# Prediction: the three shortcuts after a sign change in the quadratic coupling

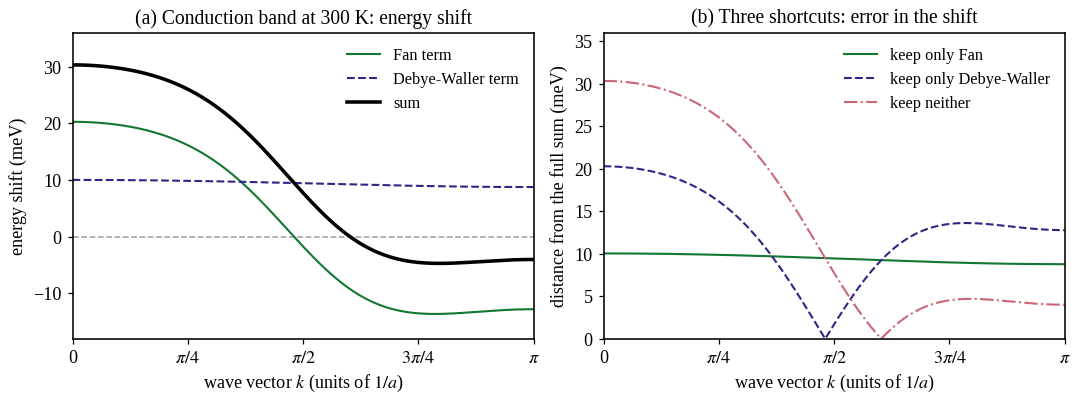

The curves are adiabatic second-order shifts for the conduction band of a two-band model chain with one optical phonon branch. The Fan term comes from the coupling linear in the atomic displacements, taken twice. The Debye-Waller term is the thermal average of the quadratic coupling $W$.

**The change.** Replace $W$ by $-W$, keeping the linear coupling, the phonons and the temperature fixed.

**What panel (a) gives.** The green curve stays, and the dashed curve is reflected in the zero line. The new sum is therefore the drawn Fan value minus the drawn Debye-Waller value. Its zero must lie where the green and dashed curves now cross. At $k=0$ it starts near $20-10=10$ meV; at $k=\pi$, the band minimum, it ends near $-13-9=-22$ meV, below the present frame.

**What panel (b) gives.** Two of the three error curves do not move, since they are the magnitudes of the separate terms. Only the dash-dotted curve is redrawn: from about 10 meV it falls to its new zero, then climbs to about 22 meV.

The ranking follows from the ratio $r$ of Fan to Debye-Waller term. In units of the Debye-Waller magnitude, the errors are $1$ (keep only Fan), $|r|$ (keep only Debye-Waller) and $|r+1|$ (keep neither). Hence:

| best shortcut | condition |
|---|---|
| keep only Fan | $r>1$ or $r<-2$ |
| keep only Debye-Waller | $-\tfrac12<r<1$ |
| keep neither | $-2<r<-\tfrac12$ |

As drawn, $r$ falls from about $2$ at the zone centre to negative values that stay above $-2$. The lowest curve in (b) is thus green, then dashed, then dash-dotted. The sign change turns $r$ into $-r$, and I predict this order instead:

- **Keep neither** wins on the left, where the two terms now cancel. At $k=0$ itself it practically ties with keeping only Fan, because $r\approx-2$ there.
- **Keep only Debye-Waller** wins in the middle. Its window opens where the green curve in (a) has dropped to half the height of the dashed one, near $k=1.3$, and closes at the second crossing of the solid and dashed curves in (b).
- **Keep only Fan** wins from there to the zone boundary.

Dropping both terms changes rank completely at both ends of the panel. Near the zone centre it is the worst of the three shortcuts now, and would become the best or practically tie for best. At the band minimum it is the best now, and would become the worst.

In this model $W$ is a free parameter, so the test needs only one new run. In a real crystal, translational invariance ties part of the quadratic coupling to the linear one, and its sign can't be switched independently.